# Convolution theorem and support of pair densities

## Conventions and premises

The symbols $r,y,k,q,G,K,Q,L$ denote three-dimensional vectors; $G_{\max}$, $G_c$ and $L_{\min}$ are lengths in reciprocal space. The lattice has primitive vectors $a_i$, lattice vectors $R$ and cell volume $\Omega$. Reciprocal lattice vectors are $G=\sum_i g_ib_i$, with integer $g_i$ and $a_i\cdot b_j=2\pi\delta_{ij}$. The cell average of a periodic function is $\langle f\rangle=\Omega^{-1}\int_{\rm cell}f\,d^3r$. Spin is omitted. Bloch functions are written

$$\psi_{nk}(r)=e^{ik\cdot r}u_{nk}(r),\qquad u_{nk}(r)=\sum_G c_{nk}(G)\,e^{iG\cdot r}.\tag{1}$$

- **P1, cutoff.** $c_{nk}(G)=0$ unless $|k+G|\le G_{\max}$, where $E_{\rm cut}=\hbar^2G_{\max}^2/2m_e$. The admitted $G$ form the index set $I_k$. Their plane waves $e^{i(k+G)\cdot r}$ span the space $W_k$.
- **P2, eigenstates.** The $\psi_{nk}$ are the eigenfunctions of $H=-\hbar^2\nabla^2/2m_e+V(r)$ restricted to $W_k$, with energies $\varepsilon_{nk}$ in ascending order. The potential is real, bounded, periodic and local, and $\langle\psi^*_{mk}\psi_{nk}\rangle=\delta_{mn}$.
- **P3, periodic gauge.** One wave vector $k'$ is stored for each class modulo the reciprocal lattice. For any reciprocal lattice vector $G_0$, $\psi_{n,k'+G_0}=\psi_{nk'}$.
- **P4, fixed basis near $k$.** For the limit $q\to0$, no $k+G$ lies on the surface of the cutoff sphere. The lattice is discrete, so $I_{k+q}=I_k$ for all sufficiently small $q$.

The **pair density** at the transfer $Q=q+G$ is

$$\rho_{mn}(Q)=\langle\psi^*_{mk}\,e^{-iQ\cdot r}\,\psi_{n,k+q}\rangle=\langle u^*_{mk}\,u_{n,k+q}\,e^{-iG\cdot r}\rangle .\tag{2}$$

The label $k$ is suppressed. The Bloch phases cancel, so the integrand is periodic. By P3, $\psi_{n,k+q}=\psi_{n,k+Q}$, so $\rho_{mn}$ depends on $q$ and $G$ through their sum. For normalised states the Cauchy–Schwarz inequality gives $|\rho_{mn}|\le1$.

The **grid** has the $N=N_1N_2N_3$ points $r_s=\sum_i(s_i/N_i)\,a_i$, with $s_i=0,\dots,N_i-1$. The fast Fourier transform (FFT) of the sampled product is

$$D_{mn}(G)=\frac1N\sum_s u^*_{mk}(r_s)\,u_{n,k+q}(r_s)\,e^{-iG\cdot r_s}.\tag{3}$$

Let $\Lambda$ be the lattice spanned by the vectors $N_ib_i$, and $L_{\min}$ the length of its shortest nonzero vector. For $L\in\Lambda$, $e^{iL\cdot r_s}=1$. Hence $D_{mn}$ has $N$ independent entries, or bins, and $G$ falls in the bin $g_i$ modulo $N_i$.

## Statement

**Convolution.**

$$\rho_{mn}(q+G)=\sum_{G'}c^*_{mk}(G')\,c_{n,k+q}(G'+G).\tag{4}$$

**Support.**

$$\rho_{mn}(Q)=0\quad\text{for}\quad|Q|>2G_{\max}.\tag{5}$$

**Grid.** The FFT returns the sum over aliases,

$$D_{mn}(G)=\sum_{L\in\Lambda}\rho_{mn}(q+G+L).\tag{6}$$

It equals $\rho_{mn}(Q)$ for all $|Q|\le G_c$ if

$$L_{\min}>2G_{\max}+G_c .\tag{7}$$

The whole support, $G_c=2G_{\max}$, is obtained with $L_{\min}>4G_{\max}$.

**Umklapp.** If $k+q=k'+G_0$ with $k'$ stored, then

$$u_{n,k+q}=e^{-iG_0\cdot r}u_{nk'},\qquad \rho_{mn}(q+G)=\sum_{G'}c^*_{mk}(G')\,c_{nk'}(G'+G+G_0).\tag{8}$$

**Small transfer.** $\rho_{mn}(0)=\delta_{mn}$. Between distinct levels, $\varepsilon_{mk}\ne\varepsilon_{nk}$, $\rho_{mn}(q)=O(q)$. Let level $n$ be nondegenerate at $k$, and choose the phase of $\psi_{n,k+q}$ so that $\rho_{nn}(q)>0$. Then $\rho_{mn}(q)\to\delta_{mn}$ as $q\to0$, and for $m\ne n$

$$\rho_{mn}(q)=\frac{\hbar}{m_e}\,\frac{q\cdot p_{mn}}{\varepsilon_{nk}-\varepsilon_{mk}}+O(q^2),\qquad p_{mn}=\langle\psi^*_{mk}(-i\hbar\nabla)\psi_{nk}\rangle .\tag{9}$$

## Route A: algebra of coefficient vectors

States are finite column vectors, and every operation is a matrix.

### A1. Convolution

Write $|K\rangle$ for the plane wave $e^{iK\cdot r}$. If $K-K'$ is a reciprocal lattice vector, the scalar product $\langle K'|K\rangle$ is a cell average. In reduced coordinates it factorises into three integrals $\int_0^1e^{2\pi igx}dx=\delta_{g0}$. The plane waves of one class are therefore orthonormal.

The operator $T=e^{-iQ\cdot r}$ shifts the wave vector: $T|K\rangle=|K-Q\rangle$. With $Q=q+G$,

$$T|\psi_{n,k+q}\rangle=\sum_{G''}c_{n,k+q}(G'')\,|k+G''-G\rangle .$$

Take the scalar product with $|\psi_{mk}\rangle=\sum_{G'}c_{mk}(G')|k+G'\rangle$. Orthonormality selects $G''=G'+G$. This is (4).

### A2. Support

A term of (4) couples the wave vectors $K_m=k+G'$ and $K_n=k+q+G'+G$. Their difference is $K_n-K_m=Q$. By P1, a nonzero term has both vectors within the cutoff sphere. The triangle inequality gives

$$|Q|\le|K_n|+|K_m|\le2G_{\max}.$$

For a longer $Q$ every term is zero. This is (5).

### A3. Grid

Label the bins by one representative $\gamma$ of each class of $G$ modulo $\Lambda$. Fold each coefficient vector into the bins: $\tilde c(\gamma)=\sum_{L}c(\gamma+L)$. Define the $N\times N$ matrix $F_{s\gamma}=N^{-1/2}e^{i\gamma\cdot r_s}$.

The geometric sum $\sum_{s_i=0}^{N_i-1}e^{2\pi ig s_i/N_i}$ equals $N_i$ if $N_i$ divides $g$, and zero otherwise. Hence $F^\dagger F=1$. Since $e^{iL\cdot r_s}=1$, the samples of (1) are $u(r_s)=\sqrt N\,(F\tilde c)_s$.

Let $S_G$ be the cyclic shift, $(S_Gx)(\gamma)=x(\gamma+G)$, with the argument taken modulo $\Lambda$. Renaming the summation index gives

$$(FS_Gx)_s=N^{-1/2}\sum_\gamma e^{i\gamma\cdot r_s}x(\gamma+G)=e^{-iG\cdot r_s}(Fx)_s .$$

So $F$ diagonalises the shift: $FS_G=E_GF$, where $E_G$ is diagonal with entries $e^{-iG\cdot r_s}$. Let $\tilde c_m$ and $\tilde c_n$ be the folded vectors at $k$ and $k+q$. Then

$$\tilde c_m^\dagger S_G\,\tilde c_n=(F\tilde c_m)^\dagger E_G\,(F\tilde c_n)=D_{mn}(G).$$

Unfold the left side:

$$\tilde c_m^\dagger S_G\,\tilde c_n=\sum_\gamma\sum_{L_1,L_2}c^*_{mk}(\gamma+L_1)\,c_{n,k+q}(\gamma+G+L_2).$$

Put $G'=\gamma+L_1$, which runs once over the reciprocal lattice, and $L=L_2-L_1$. For each $L$ the sum over $G'$ is (4) at $G+L$. This is (6).

For $|Q|\le G_c$ and $L\ne0$, $|Q+L|\ge L_{\min}-G_c$. Under (7) this exceeds $2G_{\max}$, and A2 removes every term with $L\ne0$.

### A4. Umklapp

With $V_G=\langle Ve^{-iG\cdot r}\rangle$, the Hamiltonian matrix on $I_k$ is

$$H_k(G,G')=\frac{\hbar^2|k+G|^2}{2m_e}\,\delta_{GG'}+V_{G-G'} .\tag{10}$$

The conditions $G\in I_{k'+G_0}$ and $G+G_0\in I_{k'}$ are the same inequality. By (10),

$$H_{k'+G_0}(G,G')=H_{k'}(G+G_0,G'+G_0).$$

The two matrices differ by a relabelling. They have the same eigenvalues, and the relabelled eigenvectors of one are eigenvectors of the other. P3 selects these:

$$c_{n,k+q}(G)=c_{nk'}(G+G_0).$$

Insert this in (1) and rename $G+G_0$ as $G$. The factor $e^{-iG_0\cdot r}$ comes out of the sum, which gives the first part of (8). Insertion in (4) gives the second.

### A5. Small transfer

At $q=G=0$, (4) is the scalar product of two orthonormal eigenvectors, so $\rho_{mn}(0)=\delta_{mn}$.

For small $q$ and $G=0$, P4 puts $H_k$ and $H_{k+q}$ on one index set, and $\rho_{mn}(q)=c_{mk}^\dagger c_{n,k+q}$. Let $\Delta=\varepsilon_{n,k+q}-\varepsilon_{mk}$. Apply $H_{k+q}$ to the right and the Hermitian $H_k$ to the left:

$$\Delta\,\rho_{mn}(q)=c_{mk}^\dagger\,(H_{k+q}-H_k)\,c_{n,k+q}.\tag{11}$$

By (10) the potential drops out of the difference, which is diagonal:

$$\Delta\,\rho_{mn}(q)=\frac{\hbar^2}{m_e}\sum_Gc^*_{mk}(G)\;q\cdot\left(k+G+\tfrac12q\right)c_{n,k+q}(G).\tag{12}$$

The vector $k+G+\tfrac12q$ is the midpoint of two points within the cutoff sphere, so its length is at most $G_{\max}$. The norm of $H_{k+q}-H_k$ is therefore at most

$$\eta=\hbar^2G_{\max}|q|/m_e .$$

Hence $|\Delta\,\rho_{mn}|\le\eta$. Weyl's inequality for Hermitian matrices gives $|\varepsilon_{n,k+q}-\varepsilon_{nk}|\le\eta$. For distinct levels, and $\eta$ below their separation,

$$|\rho_{mn}(q)|\le\frac{\eta}{|\varepsilon_{nk}-\varepsilon_{mk}|-\eta}=O(q).\tag{13}$$

The matrix $\rho_{mn}(q)$, taken over all bands, connects two orthonormal bases of one space and is unitary. For a nondegenerate level $n$,

$$|\rho_{nn}|^2=1-\sum_{m\ne n}|\rho_{mn}|^2=1-O(q^2).$$

With $\rho_{nn}>0$ it follows that $\rho_{mn}\to\delta_{mn}$ and $c_{n,k+q}=\sum_m\rho_{mn}c_{mk}=c_{nk}+O(q)$. Insert this in (12), with $\Delta=\varepsilon_{nk}-\varepsilon_{mk}+O(q)$ and $p_{mn}=\hbar\sum_Gc^*_{mk}(G)(k+G)c_{nk}(G)$. The result is (9).

## Route B: analysis of functions in real space

States are analytic functions of position. No result of Route A is used, and the support is found before the convolution formula.

### B1. The cutoff as a growth condition

Continue $r$ to the complex vector $z=r+iy$. For $|K|\le G_{\max}$, $|e^{iK\cdot z}|=e^{-K\cdot y}\le e^{G_{\max}|y|}$. By P1 each Bloch function is therefore entire and obeys

$$|\psi(r+iy)|\le C\,e^{G_{\max}|y|},\tag{14}$$

with the constant $C=\sum_G|c(G)|$. The continuation of $\psi^*$ is $\bar\psi(z)=[\psi(z^*)]^*$. It is entire and obeys the same bound.

### B2. Support by a contour shift

The function

$$\Phi(z)=\bar\psi_{mk}(z)\,e^{-iQ\cdot z}\,\psi_{n,k+q}(z)$$

is entire and periodic under real lattice translations. Define $A(y)=\langle\Phi(r+iy)\rangle$, so that $A(0)=\rho_{mn}(Q)$. The Cauchy–Riemann equations give

$$\frac{\partial A}{\partial y_j}=i\left\langle\frac{\partial\Phi}{\partial r_j}\right\rangle=0,$$

because the derivative of a periodic function has zero cell average. Thus $A(y)=\rho_{mn}(Q)$ for every $y$.

For $Q\ne0$ choose $y=-tQ/|Q|$ with $t>0$. Then $|e^{-iQ\cdot z}|=e^{Q\cdot y}=e^{-t|Q|}$. Apply (14) to both Bloch functions:

$$|\rho_{mn}(Q)|\le C_mC_n\,e^{-(|Q|-2G_{\max})\,t}.\tag{15}$$

The left side does not depend on $t$. For $|Q|>2G_{\max}$ the right side tends to zero as $t\to\infty$. This is (5).

The same shift applies to the single integral $c(G)=\langle\psi\,e^{-i(k+G)\cdot r}\rangle$ and gives $|c(G)|\le Ce^{-(|k+G|-G_{\max})t}$. So (14) implies P1 in turn. The space $W_k$ is the set of entire functions that obey a bound (14) and the Bloch condition $\psi(r+R)=e^{ik\cdot R}\psi(r)$.

### B3. Convolution from Parseval's theorem

For a periodic $f$ define the Fourier integral $f_{G'}=\langle f\,e^{-iG'\cdot r}\rangle$. For square-integrable periodic $f$ and $h$, Parseval's theorem states

$$\langle f^*h\rangle=\sum_{G'}f^*_{G'}\,h_{G'} .$$

Take $f=u_{mk}$ and $h=e^{-iG\cdot r}u_{n,k+q}$. The left side is (2). On the right, $f_{G'}=c_{mk}(G')$ and

$$h_{G'}=\langle u_{n,k+q}\,e^{-i(G'+G)\cdot r}\rangle=c_{n,k+q}(G'+G).$$

This is (4).

### B4. Grid from Poisson's formula

The points $r_s+R$ form a lattice with primitive vectors $a_i/N_i$ and cell volume $\Omega/N$. Its reciprocal lattice is $\Lambda$. Poisson's summation formula for it reads

$$\frac\Omega N\sum_{s,R}\delta(r-r_s-R)=\sum_{L\in\Lambda}e^{-iL\cdot r}.$$

Multiply by the smooth periodic function $u^*_{mk}u_{n,k+q}e^{-iG\cdot r}$. Average over a cell placed so that no grid point lies on its boundary. The left side collects the $N$ samples with weight $1/N$ and is (3). By (2), the term $L$ on the right is $\rho_{mn}(q+G+L)$. This is (6).

Under (7), each alias of a transfer with $|Q|\le G_c$ has $|Q+L|\ge L_{\min}-G_c>2G_{\max}$. It vanishes by (15), so the grid sum equals the integral (2).

### B5. Umklapp from the Bloch condition

Since $e^{iG_0\cdot R}=1$, the Bloch condition is the same for $k'$ and $k'+G_0$. The bound (14) does not contain $k$. By B2, $W_{k'+G_0}=W_{k'}$. The eigenproblem is the same, and P3 assigns the same function to both labels:

$$e^{i(k'+G_0)\cdot r}\,u_{n,k+q}(r)=e^{ik'\cdot r}\,u_{nk'}(r).$$

Division by the left exponential gives the first part of (8). Insert it in (2):

$$\rho_{mn}(q+G)=\langle u^*_{mk}\,u_{nk'}\,e^{-i(G+G_0)\cdot r}\rangle .\tag{16}$$

Parseval's theorem, applied as in B3 with $G+G_0$ for $G$, gives the second part.

### B6. Small transfer from the continuity equation

At $Q=0$, (2) is the overlap integral of P2, equal to $\delta_{mn}$. For $q\ne0$ introduce the energy form

$$\mathcal E[\phi,\chi]=\left\langle\frac{\hbar^2}{2m_e}\nabla\phi^*\cdot\nabla\chi+V\phi^*\chi\right\rangle .$$

P2 states that $\mathcal E[\phi,\psi_{nk}]=\varepsilon_{nk}\langle\phi^*\psi_{nk}\rangle$ for every $\phi$ in $W_k$. Abbreviate $\psi_m=\psi_{mk}$ and $\psi_n=\psi_{n,k+q}$. By P4, multiplication by $e^{iq\cdot r}$ maps $W_k$ onto $W_{k+q}$. So $e^{iq\cdot r}\psi_m$ is an admissible test function at $k+q$, and $e^{-iq\cdot r}\psi_n$ is one at $k$:

$$\mathcal E[e^{iq\cdot r}\psi_m,\psi_n]=\varepsilon_{n,k+q}\,\rho_{mn}(q),\qquad\mathcal E[\psi_m,e^{-iq\cdot r}\psi_n]=\varepsilon_{mk}\,\rho_{mn}(q).$$

Subtract. The terms in $V$ and in $\nabla\psi_m^*\cdot\nabla\psi_n$ cancel. The gradients of the exponentials leave

$$(\varepsilon_{n,k+q}-\varepsilon_{mk})\,\rho_{mn}(q)=\hbar\,q\cdot J,\qquad J=\frac{\hbar}{2im_e}\left\langle e^{-iq\cdot r}\left(\psi_m^*\nabla\psi_n-\psi_n\nabla\psi_m^*\right)\right\rangle .\tag{17}$$

This is the continuity equation for the pair, with transition current $J$.

Parseval's theorem and P1 give Bernstein's inequality, $\langle|\nabla\psi|^2\rangle\le G_{\max}^2\langle|\psi|^2\rangle$. With the Cauchy–Schwarz inequality, $|\hbar q\cdot J|\le\hbar^2G_{\max}|q|/m_e$.

Repeat the subtraction with any normalised $\phi$ in $W_k$ for $\psi_m$ and $e^{iq\cdot r}\phi$ for $\psi_n$. It shows that the map from $W_k$ to $W_{k+q}$ changes the energy form by at most the same bound. By the min–max principle each eigenvalue changes by $O(q)$. Equation (17) then gives $\rho_{mn}(q)=O(q)$ between distinct levels.

The function $e^{-iq\cdot r}\psi_{n,k+q}$ lies in $W_k$ and has unit norm. By (2), its components along the $\psi_{mk}$ are the $\rho_{mn}(q)$. For a nondegenerate level $n$ all components with $m\ne n$ are $O(q)$. With $\rho_{nn}>0$ the function is therefore $\psi_{nk}+O(q)$, and $\rho_{mn}\to\delta_{mn}$. By Bernstein's inequality its gradient converges at the same order. One integration by parts gives $J=p_{mn}/m_e+O(q)$, and (17) becomes (9).

## What each route assumes

| Result | Route A | Route B |
|---|---|---|
| Convolution (4) | Finite sums of orthonormal plane waves | Square-integrable periodic parts |
| Support (5) | Both sets of wave vectors lie within the cutoff sphere | Entire Bloch functions with the bound (14) |
| Grid (6) | Uniform grid, so that $F$ is unitary | Uniform grid and a smooth periodic product |
| Umklapp (8) | P3, with a matrix that depends on $k+G$ and $k+G'$ | P3, with a space $W_k$ fixed by the class of $k$ |
| Small transfer (9) | Hermitian matrices on one index set (P2, P4) | Energy form and admissible test functions (P2, P4) |

**Eigenstates.** Neither route uses the eigenvalue equation for (4) to (7). These hold for any coefficients that obey P1. In (8) the eigenproblem serves to show that P3 is compatible with P2.

**Shape of the basis.** A1 does not use the shape of the index sets. For any two finite sets, the support lies in the set of differences $K_n-K_m$. For spheres of radii $G_1$ and $G_2$, A2 gives the radius $G_1+G_2$.

**Size of the basis.** B2 and B3 do not need a finite basis. Suppose the Bloch functions are analytic and bounded for $|y|\le w$, with no cutoff. The shift can then be taken to $t=w$, and gives $|\rho_{mn}(Q)|\le C'e^{-w|Q|}$ with a constant $C'$. The vanishing in (5) comes from the limit $t\to\infty$, which (14) permits.

**Locality.** Equation (11) holds for any Hermitian matrices on a common index set. Route A uses the locality of $V$ in passing to (12). Route B uses it where $V$ commutes with $e^{iq\cdot r}$ and cancels in (17). The form (9) thus rests on a local potential in both routes.

**Phases and degeneracy.** Multiplying $\psi_{n,k+q}$ by a phase multiplies $\rho_{mn}$ by that phase. Without a phase convention, the limit for a nondegenerate level is $|\rho_{mn}|\to\delta_{mn}$. For a degenerate level, unitarity and (13) show that its block $B$ of $\rho$ obeys $B^\dagger B=1-O(q^2)$. A unitary change $U$ of the basis at $k$ within the level turns $B$ into $U^\dagger B$, so the premises do not fix the limit of $B$. A valence and a conduction level separated by a gap have $\rho_{vc}(q)\to0$ for any such choice.

**Sharpness.** Take $k=q=0$ and $u_m=u_n=\sqrt2\cos(\kappa\cdot r)$, with $\kappa$ a reciprocal lattice vector of length $G_{\max}$. The product is $1+\cos(2\kappa\cdot r)$, so $\rho(\pm2\kappa)=1/2$. The radius in (5) cannot be reduced under P1. If $4\kappa$ is a shortest vector of $\Lambda$, the two components share a bin and $D(2\kappa)=1$. The strict inequality in (7) cannot be relaxed to an equality.

## Valence–conduction pairs of Si on a 4×4×4 mesh

The model has the face-centred cubic lattice of diamond-structure Si, an assumed cubic lattice constant $a$ of 5.4 Å and an assumed cutoff of 200 eV. The numbers below belong to this model.

### Support and grid

Take $a_1=(a/2)(0,1,1)$ and $b_1=(2\pi/a)(-1,1,1)$, with the other vectors by cyclic permutation. Then $\Omega=a^3/4$. The Cartesian components of a reciprocal lattice vector are $2\pi/a$ times three integers of equal parity. The shortest nonzero length is therefore $b=2\sqrt3\,\pi/a$, which is 2.02 Å⁻¹.

The cutoff radius $G_{\max}$ is 7.25 Å⁻¹, and the pair densities vanish beyond 14.5 Å⁻¹. Averaged over the Brillouin zone, the number of plane waves is the volume of the sphere divided by that of the zone, $\Omega G_{\max}^3/6\pi^2$, or 253. The sphere of radius $2G_{\max}$ holds on average 8 times as many vectors, 2023.

For $N_1=N_2=N_3=M$, $L_{\min}=Mb$. The smallest $M$ that satisfies (7) is

$$M=\left\lfloor\frac{2G_{\max}+G_c}{b}\right\rfloor+1 .$$

| Wanted radius $G_c$ | $M$ | Grid points $M^3$ |
|---|---|---|
| $G_{\max}/2$ | 9 | 729 |
| $G_{\max}$ | 11 | 1331 |
| $2G_{\max}$ | 15 | 3375 |

Two wanted transfers with the same $q$ differ by at most $2G_c$, which is less than $L_{\min}$, so they occupy different bins. Condition (7) contains neither $k$ nor $q$ nor $G_0$. One grid serves all pairs of the mesh.

How fast does the required grid grow with the cutoff? The plot shows the number of points $M^3$ for the smallest $M$ that satisfies (7) against $E_{\rm cut}$, for the three radii of the table and $a$ fixed at 5.4 Å, together with the mean number of plane waves. The grids grow in steps, because $M$ is an integer, but follow the same $E_{\rm cut}^{3/2}$ trend as the basis; at 200 eV the whole support takes about 13 grid points per plane wave.

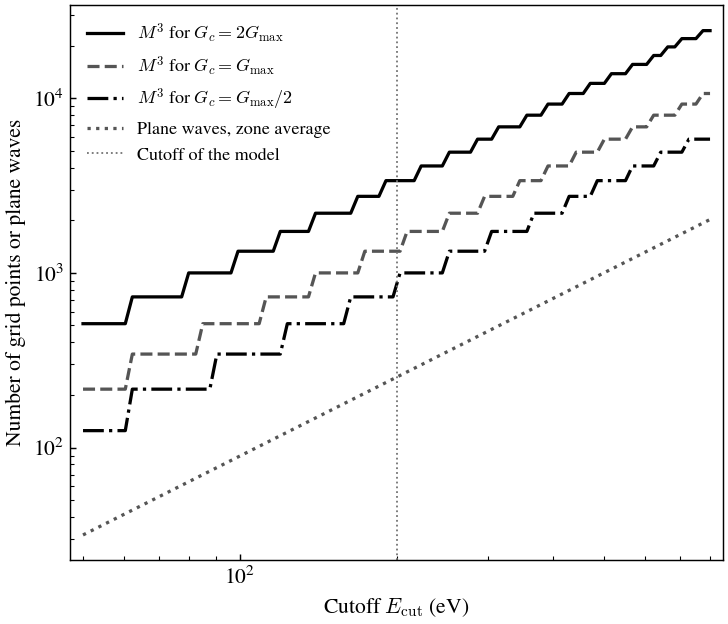

### Folding into the stored mesh

Store $k=\sum_i(j_i/4)\,b_i$ with $j_i=0,1,2,3$, and take $q=\sum_i(l_i/4)\,b_i$ from the same set. Then $k'$ has the indices $j_i+l_i$ modulo 4, and

$$G_0=\sum_i\left\lfloor\frac{j_i+l_i}{4}\right\rfloor b_i .$$

Along one axis, 6 of the 16 index pairs have $j_i+l_i\ge4$. Of the 4096 pairs $(k,q)$, 1000 therefore have $G_0=0$. The other 3096, or 75.6 %, need (8).

In reduced coordinates, let $k=(3,2,0)/4$ and $q=(2,1,1)/4$. Then $k'=(1,3,1)/4$ and $G_0=b_1$. Transform the stored product $u^*_{vk}u_{ck'}$ on any grid of the table. By (16), $\rho_{vc}(q)$ stands in bin $(1,0,0)$, while bin $(0,0,0)$ holds $\rho_{vc}(q-b_1)$. Multiplying the product by $e^{-ib_1\cdot r}$ before the transform moves $\rho_{vc}(q)$ to bin $(0,0,0)$.

### The slope at zero transfer

Take a valence and a conduction level of the model, both nondegenerate at $k$. Set their separation $E_d$ equal to the compiled direct gap of Si, 3.35 eV (Tiago 2004). For the unit vector $e$ along $b_1$, let $E_P=2|e\cdot p_{vc}|^2/m_e$ have the assumed value 20 eV. Along this direction (9) gives

$$|\rho_{vc}(q)|=\ell\,|q|+O(q^2),\qquad\ell=\frac{\hbar}{E_d}\sqrt{\frac{E_P}{2m_e}},$$

and $\ell$ is 2.61 Å.

The shortest nonzero transfer on the mesh has length $b/4$, or 0.504 Å⁻¹. There the linear term would be 1.31, which exceeds the bound $|\rho_{vc}|\le1$. The quotient $|\rho_{vc}(q)|/|q|$ at that mesh point is at most $4/b$, or 1.98 Å, and lies below $\ell$. For this pair the mesh quotient underestimates the slope at $q=0$, which (9) supplies from $p_{vc}$.